\section*{Coplanar depletion length of a two-dimensional electron gas}

\subsection*{Problem}

A thin metal gate and a two-dimensional electron gas lie side by side in the plane between two dielectric half-spaces. A reverse voltage $V$ pushes the gas back from the gate edge and uncovers a strip of fixed positive charge of width $L$.

(a) Reduce the electrostatics to a boundary-value problem in one half-plane. (b) Solve it for a strip of arbitrary width. (c) Determine $L$. (d) Find the field, the potential and the charge in the plane. (e) Confirm the field by Coulomb's law. (f) Find the mean field next to the gate edge and the voltage at which it reaches a prescribed value. (g) Extend the result to uniaxial media. (h) Evaluate it for a model of an AlN/GaN gas under thick hafnium oxide.

\subsection*{Premises and conventions}

SI units are used, $q>0$ is the elementary charge, $\varphi$ is the electrostatic potential and $\mathbf E=-\nabla\varphi$. Nothing depends on the coordinate along the gate edge. The coordinate $x$ runs from the gate edge towards the gas, and $y$ is normal to the plane of the gas.

\begin{enumerate}
\item The half-spaces $y>0$ and $y<0$ are linear, homogeneous, isotropic insulators without volume charge. Their absolute permittivities are $\varepsilon_1$ and $\varepsilon_2$.

\item The gate is a perfect conductor of zero thickness on the half-plane $y=0$, $x<0$. Its potential is $-V$, with $V>0$. Thus $V$ is the whole electrostatic potential difference between gas and gate: if a difference $V_{\rm bi}$ is present without applied bias, an applied reverse bias $V_R$ gives $V=V_{\rm bi}+V_R$.

\item The half-plane $y=0$, $x>0$ carries a uniform fixed charge $qn_s>0$ per unit area, independent of $V$. It is the net sum of the spontaneous and piezoelectric polarisation charges and of any other fixed interface charge. The same half-plane carries electrons of sheet density $n(x)\ge0$ in a layer of zero thickness, so that a neutral gas has $n=n_s$.

\item The electrons are absent from a single strip $0<x<L$. On $x>L$ they form a perfect conductor at $\varphi=0$, which extends to infinity. No current flows between gas and gate.

\item The gas is in equilibrium with the empty strip: the potential energy $-q\varphi$ of an electron in the strip is nowhere lower than its value in the gas. Hence $\varphi\le0$ on the strip.

\item The potential is bounded and continuous. The field is continuous up to the plane from either side, except possibly at the edges $x=0$ and $x=L$.
\end{enumerate}

Two abbreviations are used throughout:
\begin{equation}
\varepsilon_\Sigma=\varepsilon_1+\varepsilon_2,\qquad E_0=\frac{qn_s}{\varepsilon_\Sigma}.
\label{eq:E0}
\end{equation}

\subsection*{(a) Reduction to one half-plane}

By premise 1, $\varphi$ satisfies Laplace's equation in each half-space. We use the extended maximum principle: a bounded harmonic function in a half-plane, or in a plane slit along rays, vanishes identically if it tends to zero at every finite boundary point.

For $y>0$, the function $\varphi(x,y)-\varphi(x,-y)$ is harmonic and bounded. It tends to zero on $y=0$ because $\varphi$ is continuous there. It therefore vanishes, and
\begin{equation}
\varphi(x,-y)=\varphi(x,y),\qquad E_y(x,0^-)=-E_y(x,0^+).
\label{eq:mirror}
\end{equation}
The potential is even in $y$ whether or not the two permittivities are equal.

Let $\sigma(x)$ be the sheet charge in the plane, not counting the polarisation induced by the field, which the permittivities describe. Gauss's law across the plane, combined with \eqref{eq:mirror}, gives
\begin{equation}
\sigma(x)=\varepsilon_1E_y(x,0^+)-\varepsilon_2E_y(x,0^-)=\varepsilon_\Sigma E_y(x,0^+).
\label{eq:gauss}
\end{equation}
The two media thus enter through the sum of their permittivities. On the strip $\sigma=qn_s$, so the normal field there is $E_0$. What remains is to find a bounded harmonic function in $y>0$ with
\begin{equation}
\begin{aligned}
\varphi(x,0)&=-V && (x<0),\\
E_y(x,0^+)&=E_0 && (0<x<L),\\
\varphi(x,0)&=0 && (x>L).
\end{aligned}
\label{eq:bc}
\end{equation}

For a given $L$ this problem has at most one solution. The difference of two solutions vanishes on both conductors and has zero normal derivative on the strip. Its even continuation through the strip is therefore harmonic and bounded in the plane slit along the rays $x\le0$ and $x\ge L$, and it tends to zero on these rays. By the extended maximum principle it is zero. Consequently any bounded harmonic function that satisfies \eqref{eq:bc} is the solution, however it was found.

\subsection*{(b) Solution for a strip of arbitrary width}

Put $z=x+iy$ and define the complex field
\begin{equation}
F(z)=E_x-iE_y .
\end{equation}
The equations $\nabla\cdot\mathbf E=0$ and $\nabla\times\mathbf E=0$ are the Cauchy--Riemann equations for $F$, which is therefore analytic in $y>0$. On the conductors $E_x=0$, and on the strip $E_y=E_0$. It follows that $F+iE_0$ is imaginary on the conductors and real on the strip.

A function with the complementary property is $R(z)=\sqrt z\,\sqrt{z-L}$, where the arguments of $z$ and of $z-L$ are taken between $0$ and $\pi$. Its values on the upper side of the axis are
\begin{equation}
R=\begin{cases}
-\sqrt{x(x-L)}, & x<0,\\
i\sqrt{x(L-x)}, & 0<x<L,\\
+\sqrt{x(x-L)}, & x>L,
\end{cases}
\label{eq:R}
\end{equation}
and $R/z\to1$ at infinity. The product $(F+iE_0)R/i$ is then real along the whole axis, and we try a real polynomial for it. For $F$ to vanish at infinity, this polynomial must have the leading term $E_0z$. Writing it as $E_0(z-b)$, with a real length $b$ still to be found, we have
\begin{equation}
F(z)=-iE_0\left[1-\frac{z-b}{R(z)}\right].
\label{eq:F}
\end{equation}

The potential is $\varphi=\operatorname{Re}W$, where $dW/dz=-F$. The two derivatives
\begin{equation}
\frac{dR}{dz}=\frac{2z-L}{2R},\qquad
\frac{d}{dz}\ln\left(\sqrt z+\sqrt{z-L}\right)=\frac1{2R}
\label{eq:deriv}
\end{equation}
show that an antiderivative is
\begin{equation}
W(z)=iE_0\left[z-R+(2b-L)\ln\frac{\sqrt z+\sqrt{z-L}}{\sqrt L}\right].
\label{eq:W}
\end{equation}

This potential is bounded. Both square roots lie in the first quadrant, so the modulus of their sum is at least $|\sqrt z|$, and
\begin{equation}
|z-R|=\frac{L\,|\sqrt z|}{|\sqrt z+\sqrt{z-L}|}\le L .
\end{equation}
The logarithm contributes to $\operatorname{Re}W$ through its imaginary part, which lies between $0$ and $\pi/2$.

The three conditions \eqref{eq:bc} can now be checked in turn. On $x>L$ the bracket in \eqref{eq:W} is real, so $\varphi=0$. On the strip $(z-b)/R$ is imaginary, so \eqref{eq:F} gives $E_y=E_0$. On $x<0$ the term $z-R$ is real and both square roots are positive imaginary, so the logarithm has the imaginary part $\pi/2$ and $\varphi=-\pi E_0(b-L/2)$. This must equal $-V$, which fixes $b$:
\begin{equation}
V=\pi E_0\left(b-\frac L2\right),\qquad b=\frac L2+\frac{V}{\pi E_0}.
\label{eq:b}
\end{equation}
Equations \eqref{eq:W} and \eqref{eq:b} solve the problem \eqref{eq:bc} for every $L>0$. The boundary conditions by themselves therefore leave $L$ undetermined.

\subsection*{(c) The depletion length}

Two conditions have not yet been used: $n\ge0$ in the gas (premise 3) and $\varphi\le0$ on the strip (premise 5).

In the gas $\sigma=q(n_s-n)$. From \eqref{eq:gauss}, \eqref{eq:R} and the imaginary part of \eqref{eq:F},
\begin{equation}
n(x)=n_s\,\frac{x-b}{\sqrt{x(x-L)}}\qquad(x>L).
\label{eq:nb}
\end{equation}
If $b>L$, this density is negative on $L<x<b$. The strip is then too narrow: holding the potential at zero beyond its edge would require the removal of more electrons than are there. Premise 3 thus demands $b\le L$.

On the strip, the real part of \eqref{eq:F} and the condition $\varphi(L,0)=0$ give
\begin{equation}
E_x(x,0)=E_0\,\frac{x-b}{\sqrt{x(L-x)}},\qquad
\varphi(x,0)=\int_x^LE_x(x',0)\,dx'.
\label{eq:Exb}
\end{equation}
By \eqref{eq:b}, $b$ is positive. If $b<L$, then $E_x>0$ on $b<x<L$, and so $\varphi>0$ there. The strip is then too wide: it contains a potential well for electrons next to the gas. Premise 5 thus demands $b\ge L$.

Both demands together give $b=L$. This is also the one value of $b$ for which \eqref{eq:nb} and \eqref{eq:Exb} stay finite at the edge of the gas. Setting $b=L$ in \eqref{eq:b} gives $V=\pi E_0L/2$, that is,
\begin{equation}
\boxed{\,L=\frac{2(\varepsilon_1+\varepsilon_2)\,V}{\pi qn_s}\,}
\label{eq:L}
\end{equation}
This is the coplanar depletion length under premises 1 to 6. It is proportional to the voltage and to the sum of the permittivities, and inversely proportional to the sheet density. The field averaged over the whole strip, $V/L=\pi E_0/2$, is independent of the voltage.

\subsection*{(d) Field, potential and charge}

\paragraph{Field.} With $b=L$, equation \eqref{eq:Exb} becomes
\begin{equation}
\boxed{\,E_x(x,0)=-\frac{qn_s}{\varepsilon_1+\varepsilon_2}\sqrt{\frac{L-x}{x}}\,}\qquad(0<x<L).
\label{eq:Ex}
\end{equation}
The minus sign means that the field points towards the gate, so the force on an electron points towards the gas. The magnitude of this in-plane component diverges at the gate edge, equals $E_0$ at $x=L/2$ and falls to zero at $x=L$. Adding the normal component $\pm E_0$ in quadrature gives the magnitude of the whole field on either face of the strip:
\begin{equation}
|\mathbf E|=E_0\sqrt{\frac Lx}=\frac{K}{\sqrt x},\qquad
K=E_0\sqrt L=\sqrt{\frac{2qn_sV}{\pi\varepsilon_\Sigma}} .
\label{eq:K}
\end{equation}

\paragraph{Potential.} The substitution $x'=L\sin^2\theta$ turns $\sqrt{(L-x')/x'}\,dx'$ into $2L\cos^2\theta\,d\theta$, whose integral from zero is $L(\theta+\sin\theta\cos\theta)$. Integrating $-E_x$ from the gate edge, and using $V=\pi E_0L/2$, we obtain
\begin{equation}
\varphi(x,0)=-V+\frac{2}{\pi}\,V\,g\!\left(\frac xL\right),\qquad
g(u)=\arcsin\sqrt u+\sqrt{u(1-u)} .
\label{eq:phi}
\end{equation}
The function $g$ has the derivative $\sqrt{(1-u)/u}$ and rises from $g(0)=0$ to $g(1)=\pi/2$. The potential therefore rises monotonically from $-V$ to $0$, and premise 5 is satisfied on the whole strip. Since $g(1/2)=\pi/4+1/2$, the half of the strip next to the gate takes the fraction $1/2+1/\pi=0.818$ of the voltage.

\paragraph{Electron density.} With $b=L$, equation \eqref{eq:nb} becomes
\begin{equation}
n(x)=n_s\sqrt{\frac{x-L}{x}}\qquad(x>L),
\label{eq:n}
\end{equation}
which is non-negative, as premise 3 requires. The density starts from zero at $x=L$ and reaches a fraction $f$ of $n_s$ at $x=L/(1-f^2)$. It is $n_s/2$ at $x=4L/3$. Far from the gate the deficit $n_s-n$ approaches $n_sL/(2x)$.

\paragraph{Sheet charge.} On the gate both $x-L$ and $R$ are negative, so their ratio is positive, as it is in the gas. Equations \eqref{eq:gauss} and \eqref{eq:F} then give one expression for both conductors:
\begin{equation}
\sigma(x)=\begin{cases}
qn_s, & 0<x<L,\\
qn_s\left[1-\sqrt{\dfrac{x-L}{x}}\,\right], & x<0\ \text{or}\ x>L.
\end{cases}
\label{eq:sigma}
\end{equation}
This is negative on the gate and positive in the gas. Let $Q_-$ and $Q_+$ be the charges per unit length of gate edge on $-X<x<0$ and on $0<x<X$, with $X>L$. Integration with the help of \eqref{eq:deriv} gives
\begin{equation}
\begin{aligned}
Q_-&=-qn_s\left[\sqrt{X(X+L)}-X+L\ln\frac{\sqrt X+\sqrt{X+L}}{\sqrt L}\right],\\
Q_+&=+qn_s\left[X-\sqrt{X(X-L)}+L\ln\frac{\sqrt X+\sqrt{X-L}}{\sqrt L}\right].
\end{aligned}
\label{eq:Q}
\end{equation}
As $X\to\infty$, each bracket differs from $(L/2)[1+\ln(4X/L)]$ by a term that tends to zero. Hence $Q_++Q_-\to0$, and the plane as a whole is neutral in this limit. The charge $qn_sL$ of the empty strip balances a part of the gate charge, and the partly depleted gas beyond $x=L$ balances the rest.

\subsection*{(e) Confirmation by Coulomb's law}

Consider a line charge $\lambda$ per unit length lying in the interface. A radial field that depends on the distance $r$ alone has no component normal to the interface and has equal tangential components on its two sides, so it satisfies the interface conditions. Gauss's law on a cylinder, half of which lies in each medium, reads $\pi r\varepsilon_\Sigma E=\lambda$. Superposing such line charges gives the in-plane field as a principal-value integral:
\begin{equation}
E_x(x,0)=\frac1{\pi\varepsilon_\Sigma}\,\mathrm P\!\!\int_{-\infty}^{\infty}\frac{\sigma(x')}{x-x'}\,dx' .
\label{eq:coulomb}
\end{equation}
The integral converges at infinity because $\sigma$ falls off as $1/x'$.

Insert \eqref{eq:sigma}, and put $u=x/L$ and $s=x'/L$, with $0<u<1$. Then $E_x=(E_0/\pi)(J_1+J_2)$, where the strip contributes
\begin{equation}
J_1=\mathrm P\!\!\int_0^1\frac{ds}{u-s}=\ln\frac{u}{1-u}.
\end{equation}
For the contribution $J_2$ of the conductors, substitute $t=\sqrt{(s-1)/s}$, so that
\begin{equation}
s=\frac1{1-t^2},\qquad ds=\frac{2t\,dt}{(1-t^2)^2},\qquad
u-s=-\frac{1-u+ut^2}{1-t^2}.
\end{equation}
The gas corresponds to $0<t<1$ and the gate to $t>1$, with $s$ increasing with $t$ on each. On both, $\sigma=qn_s(1-t)$. The two integrals join into one, which is split into partial fractions:
\begin{equation}
\begin{aligned}
J_2&=-\int_0^\infty\frac{2t\,dt}{(1+t)(1-u+ut^2)}\\
&=2\int_0^\infty\left[\frac1{1+t}-\frac{ut}{1-u+ut^2}-\frac{1-u}{1-u+ut^2}\right]dt .
\end{aligned}
\end{equation}
The first two terms, with the prefactor included, have the antiderivative $\ln[(1+t)^2/(1-u+ut^2)]$. It goes from $-\ln(1-u)$ at $t=0$ to $-\ln u$ at infinity. The third term is an arctangent integral. Therefore
\begin{equation}
J_2=-\ln\frac u{1-u}-\pi\sqrt{\frac{1-u}{u}} .
\end{equation}
The logarithms cancel in $J_1+J_2$, leaving $E_x=-E_0\sqrt{(1-u)/u}$. This is \eqref{eq:Ex}, with the same sign and the same prefactor.

\subsection*{(f) The field next to the gate edge}

The field \eqref{eq:Ex} has no finite maximum, but its singularity is integrable. We therefore define the edge field $\bar E$ as the mean of $|E_x|$ over a fixed distance $a\le L$ from the gate edge. By \eqref{eq:Ex} and \eqref{eq:phi},
\begin{equation}
\bar E=\frac{E_0}{a}\int_0^a\sqrt{\frac{L-x}{x}}\,dx
=\frac{2}{\pi}\,\frac{V}{a}\,g\!\left(\frac aL\right).
\label{eq:Ebar}
\end{equation}
The integral form shows that $\bar E$ increases with $L$ at fixed $E_0$, and hence with the voltage. The second form shows that at fixed voltage $\bar E$ decreases when $L$ increases, because $g$ is an increasing function. Raising $\varepsilon_\Sigma$ or lowering $n_s$ therefore lowers the edge field at a given voltage.

Within the integral, $\sqrt{L-x}$ lies between $\sqrt{L-a}$ and $\sqrt L$, and the integral of $x^{-1/2}$ is $2\sqrt a$. Hence
\begin{equation}
2E_0\sqrt{\frac{L-a}{a}}\le\bar E\le2E_0\sqrt{\frac La}=\frac{2}{\sqrt a}\,K.
\label{eq:bounds}
\end{equation}
The ratio of the two bounds is $\sqrt{1-a/L}$. For $a\ll L$ the edge field thus approaches the upper bound, which by \eqref{eq:K} is proportional to $\sqrt{n_sV/\varepsilon_\Sigma}$.

Define the limiting voltage $V_c$ as the voltage at which $\bar E$ reaches a prescribed threshold $E_c$. At $L=a$ the edge field is $\pi E_0/2$, and it grows without bound as $L$ increases. For $E_c>\pi E_0/2$ there is therefore a single length $L_c>a$ that satisfies
\begin{equation}
\frac{L_c}{a}\,g\!\left(\frac a{L_c}\right)=\frac{E_c}{E_0},
\qquad\text{and then}\qquad V_c=\frac\pi2E_0L_c .
\label{eq:Vc}
\end{equation}
Squaring \eqref{eq:bounds} at $\bar E=E_c$ gives $L_c-a\le aE_c^2/(4E_0^2)\le L_c$. Multiplying by $\pi E_0/2$ and rearranging, we find
\begin{equation}
V_*\le V_c\le V_*+\frac\pi2E_0a,\qquad
V_*=\frac{\pi\varepsilon_\Sigma\,aE_c^2}{8qn_s}.
\label{eq:Vstar}
\end{equation}
The lower bound $V_*$ is proportional to the sum of the permittivities and inversely proportional to the sheet density.

\subsection*{(g) Uniaxial media}

Replace the isotropy in premise 1 by uniaxial symmetry about the normal to the plane, as for a wurtzite crystal with its $c$ axis along $y$. Let medium $j$ have the permittivity $\varepsilon_{j\parallel}$ along that axis and $\varepsilon_{j\perp}$ across it. The potential then obeys
\begin{equation}
\varepsilon_{j\perp}\frac{\partial^2\varphi}{\partial x^2}
+\varepsilon_{j\parallel}\frac{\partial^2\varphi}{\partial y^2}=0 .
\end{equation}
In the coordinate $\eta=|y|\sqrt{\varepsilon_{j\perp}/\varepsilon_{j\parallel}}$ this is Laplace's equation. By the argument of part (a), $\varphi$ is the same function of $x$ and $\eta$ on both sides. The displacement directed away from the plane into medium $j$ is $-\sqrt{\varepsilon_{j\perp}\varepsilon_{j\parallel}}\;\partial\varphi/\partial\eta$. The problem \eqref{eq:bc} is thus recovered in $x$ and $\eta$, with
\begin{equation}
\varepsilon_\Sigma=\sqrt{\varepsilon_{1\perp}\varepsilon_{1\parallel}}+\sqrt{\varepsilon_{2\perp}\varepsilon_{2\parallel}} .
\end{equation}
The coordinate $x$ is unchanged. The depletion length, the in-plane field, and the potential and charge in the plane therefore keep their forms, with each permittivity replaced by this geometric mean.

\subsection*{(h) Numerical illustration: AlN/GaN under thick hafnium oxide}

The model consists of a GaN half-space below the plane and an oxide half-space above it. The AlN barrier between them is assigned zero thickness, and its polarisation charge is included in $qn_s$. Both half-spaces are taken as isotropic.

For GaN we use $\varepsilon_2/\varepsilon_0=10.4$ in all directions, where $\varepsilon_0$ is the vacuum permittivity; this is the compiled static value along $c$ (Ioffe Institute). For the hafnium oxide we assume $\varepsilon_1/\varepsilon_0=20$, and for the gas we assume $n_s=1.0 \times 10^{13}\ \mathrm{cm^{-2}}$. The averaging distance is assumed to be $a=20$~nm and the threshold is assumed to be $E_c=4.0$~MV/cm. The potential difference is $V=20$~V. The results rest on the assumed parameters and are those of the model.

The sum of the permittivities is $\varepsilon_\Sigma=30.4\,\varepsilon_0$, and the fixed charge is $qn_s=0.0160\ \mathrm{C/m^2}$. Equations \eqref{eq:E0} and \eqref{eq:L} give
\begin{equation}
E_0=0.595\ \mathrm{MV/cm},\qquad L=214\ \mathrm{nm}.
\end{equation}
The strip widens by $10.7$~nm per volt, and the mean in-plane field over it is $V/L=0.935$~MV/cm. By \eqref{eq:n}, the gas recovers half of its density at $x=285$~nm and nine tenths of it at $x=1130$~nm. Equations \eqref{eq:Ex} and \eqref{eq:phi} give the following profile along the strip.

\begin{center}
\begin{tabular}{cccc}
\hline
$x/L$ & $x$ (nm) & $|E_x|$ (MV/cm) & $\varphi+V$ (V)\\
\hline
$1/10$ & $21.4$ & $1.79$ & $7.92$\\
$1/4$ & $53.5$ & $1.03$ & $12.2$\\
$1/2$ & $107$ & $0.595$ & $16.4$\\
$3/4$ & $160$ & $0.344$ & $18.8$\\
$1$ & $214$ & $0$ & $20.0$\\
\hline
\end{tabular}
\end{center}

Since $a<L$, equation \eqref{eq:Ebar} applies and gives the edge field $\bar E=3.83$~MV/cm. It lies between the bounds $3.71$ and $3.89$~MV/cm of \eqref{eq:bounds}. Since $E_c>\pi E_0/2$, equation \eqref{eq:Vc} has a root, $L_c=233$~nm, and the limiting voltage is $V_c=21.7$~V. It lies between the bounds $21.1$ and $23.0$~V of \eqref{eq:Vstar}.

To isolate the effect of the oxide, keep $n_s$, $V$, $a$ and $E_c$ fixed and fill the upper half-space with AlN or leave it empty. For AlN we use $\varepsilon_1/\varepsilon_0=9.21$ in all directions, the compiled static value along $c$ (Feneberg 2013). The conditions $a<L$ and $E_c>\pi E_0/2$ hold in all three cases.

\begin{center}
\begin{tabular}{lccccc}
\hline
Upper medium & $\varepsilon_\Sigma/\varepsilon_0$ & $E_0$ (MV/cm) & $L$ (nm) & $\bar E$ (MV/cm) & $V_c$ (V)\\
\hline
Model oxide & $30.4$ & $0.595$ & $214$ & $3.83$ & $21.7$\\
AlN & $19.6$ & $0.923$ & $138$ & $4.73$ & $14.6$\\
Vacuum & $11.4$ & $1.59$ & $80.2$ & $6.08$ & $9.65$\\
\hline
\end{tabular}
\end{center}

Compared with vacuum, the model oxide lengthens the depleted strip by a factor of $2.67$, lowers the edge field by a factor of $1.59$ and raises the limiting voltage by a factor of $2.25$. At $V=20$~V the edge field of the model is above the assumed threshold with vacuum or AlN as the upper medium, and below it with the oxide.

The model oxide gives a lower edge field than AlN or vacuum at every voltage in the figure, which shows $\bar E$ from \eqref{eq:Ebar} against $V$ for $n_s=1.0 \times 10^{13}\ \mathrm{cm^{-2}}$ and $a=20$~nm. Each curve rises roughly as $\sqrt V$ once $L\gg a$. It crosses the threshold $E_c=4.0$~MV/cm at the limiting voltage $V_c$, which is $9.65$~V with vacuum, $14.6$~V with AlN and $21.7$~V with the oxide.

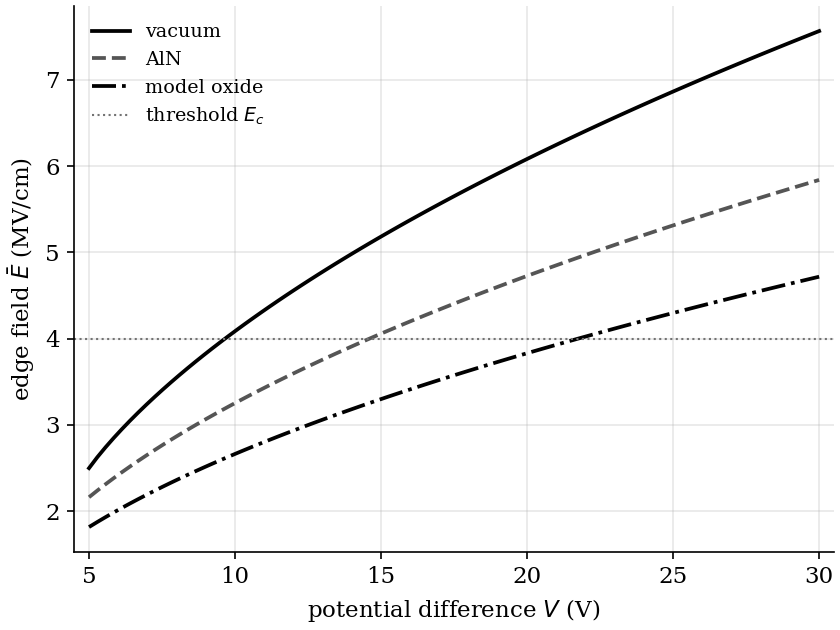

